A solute atom enters a copper grain boundary at the surface and starts hopping inward. Before long it steps sideways into the crystal, wanders there, returns to the boundary, hops inward again, and leaves once more. Its sideways excursions use up annealing time but bring it practically no deeper, so its inward progress runs on a clock that ticks only while it is in the boundary.

The solid curves follow many such atoms in a continuum model of one straight, isolated boundary with a constant surface concentration. The parameters are rough ones for dilute silver in copper, not a fit to measurements. Here $u$ is the solute concentration in the crystal right beside the boundary, divided by its surface value. The dashed lines show the same boundary with the sideways exits closed.

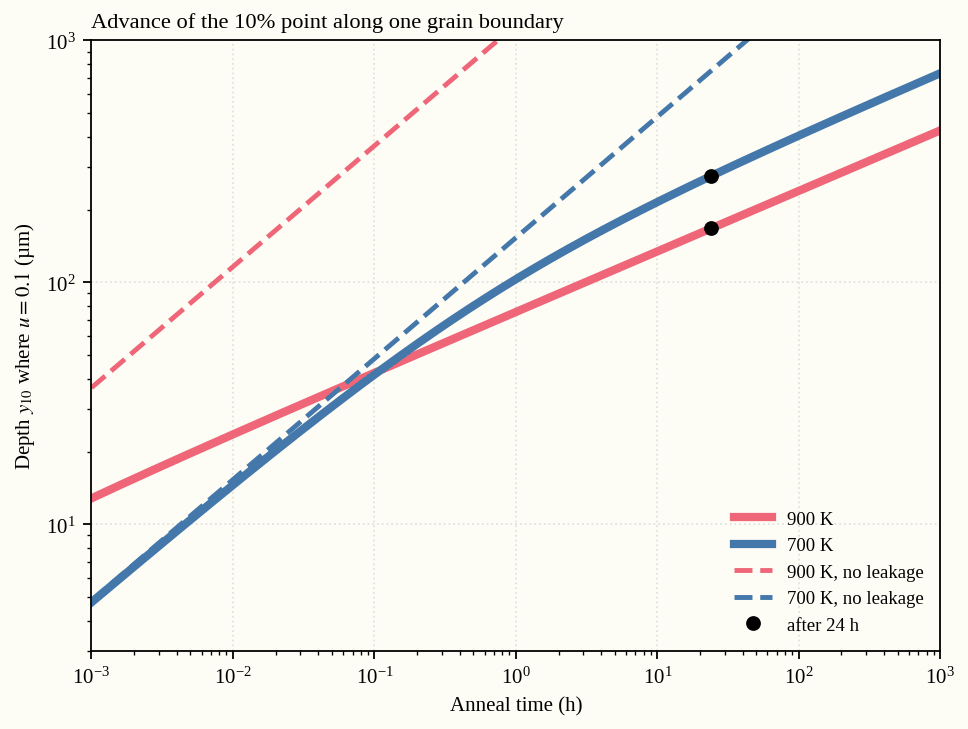

Let $\tau$ be the time of uninterrupted boundary diffusion that would carry the 10% point to the depth it actually has after 24 h. It is an effective reading of the atom's boundary clock; individual atoms scatter around it. By roughly what factor is $\tau$ longer in the 700 K anneal than in the 900 K anneal?

**A.** 1.6  
**B.** 2.7  
**C.** 60  
**D.** 150

---

**Answer: D.**

Start at each black dot and move left, at constant depth, to the dashed line of the same temperature. There the clock has never stopped, so the time axis reads $\tau$ directly. The salmon line is met near 0.02 h and the blue one near 3 h:

$$\frac{\tau_{700}}{\tau_{900}}\approx\frac{3\ \text{h}}{0.02\ \text{h}}=150.$$

Out of a full day, the hot atom has had little more than a minute of effective travel along the boundary, and the cold one about three hours. The cold atom moves more slowly whenever it is in the boundary, yet it gets farther because it is there so much longer.

Two changes lengthen its stay. The crystal diffusivity $D$ is about 1600 times smaller at 700 K, and the segregation factor $s$, the ratio of boundary to adjoining crystal concentration, is about 4.4 times larger. When leakage dominates, $\tau\propto s\sqrt{t/D}$ for anneal time $t$, which predicts a factor of about $4.4\times\sqrt{1600}\approx 176$. The figure gives somewhat less because the 700 K atom is no longer fully in that limit: its $\tau$ is already more than a tenth of the anneal, and it can never exceed the whole.

**Why the others fail**

- **A** is the ratio of the two dot depths. Depth is not proportional to boundary time: along either dashed line, a hundredfold longer time brings only a tenfold greater depth.

- **B** squares that depth ratio, which repairs the diffusion law but gives both atoms the same mobility in the boundary. It would be correct if the two dashed lines coincided.

- **C** is the horizontal distance between the dashed lines, which is the ratio of the boundary diffusivities. It tells how much more boundary time the cold atom needs to reach the *same* depth as the hot one. But the blue dot lies higher, and the extra depth costs the factor in B as well: $60\times2.7\approx160$, which agrees with D within reading accuracy.